# Heating the gas tenfold should leave the crossing in place

In panel (b), follow the green plateau to the right until it meets the red curve. **Prediction:** if the temperature is raised from $kT=\varepsilon$ to $kT=10\,\varepsilon$, with the cutoff unchanged, this crossing will stay at the same distance.

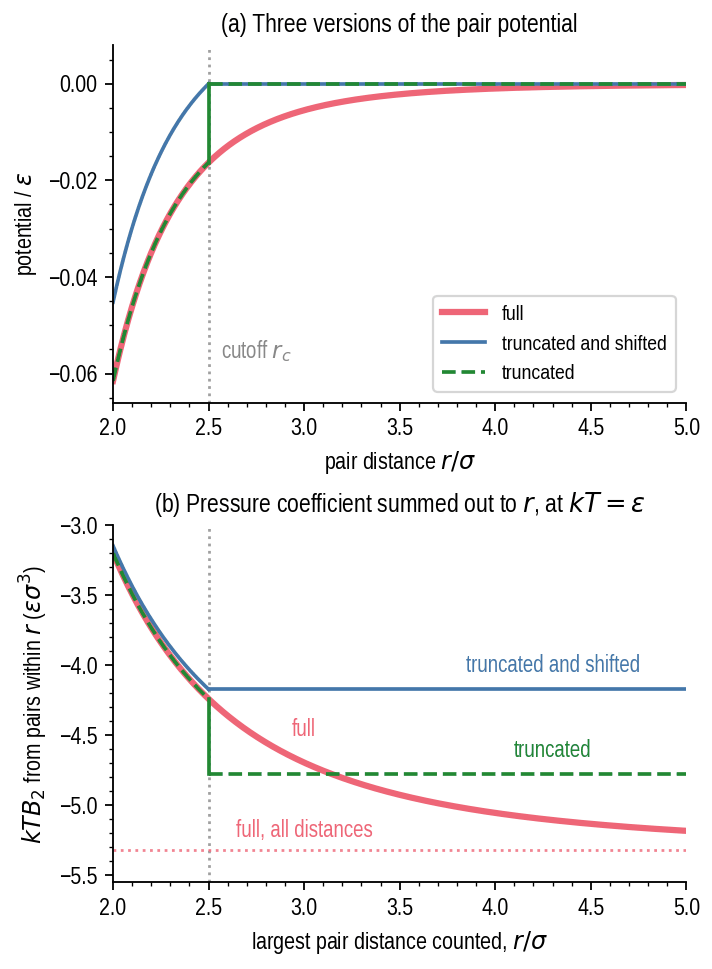

The curves are numerical integrals for the Lennard-Jones potential $u(r)$, with well depth $\varepsilon$ and diameter $\sigma$. They build up $kTB_2$, the coefficient of density squared in the low-density pressure.

The crossing exists because the truncated model takes at one distance what the full model collects gradually. Its potential step in panel (a) gives the vertical drop in panel (b):

$$kT\,\frac{2\pi r_c^3}{3}\left[1-e^{-u(r_c)/kT}\right]\approx\frac{2\pi r_c^3}{3}\,u(r_c).$$

Temperature cancels because the step is tiny compared with $kT$: heating weakens the jump in the Boltzmann factor, but the prefactor $kT$ restores it. With a step of about $0.016\,\varepsilon$, the drop is about $0.5\,\varepsilon\sigma^3$, both now and after heating.

The red curve beyond the cutoff is equally insensitive. Pairs there already have Boltzmann factors close to one, so their attractive forces add nearly the same amount at either temperature. Keeping only the $r^{-6}$ attraction, the full model matches the drop when

$$2\left(\frac{1}{r_c^3}-\frac{1}{r^3}\right)=\frac{1}{r_c^3},
\qquad r^3=2r_c^3.$$

Cube the crossing distance in the figure and compare it with $r_c^3$: the condition is already met at $kT=\varepsilon$.

The heights will not stay put. At $kT=10\,\varepsilon$ the gas is well above its Boyle temperature, near $3.4\,\varepsilon/k$, so close repulsive encounters make the total $B_2$ positive. The redrawn panel needs a vertical axis above zero, but to the right of the cutoff the red and green curves should move up almost rigidly, carrying their crossing with them.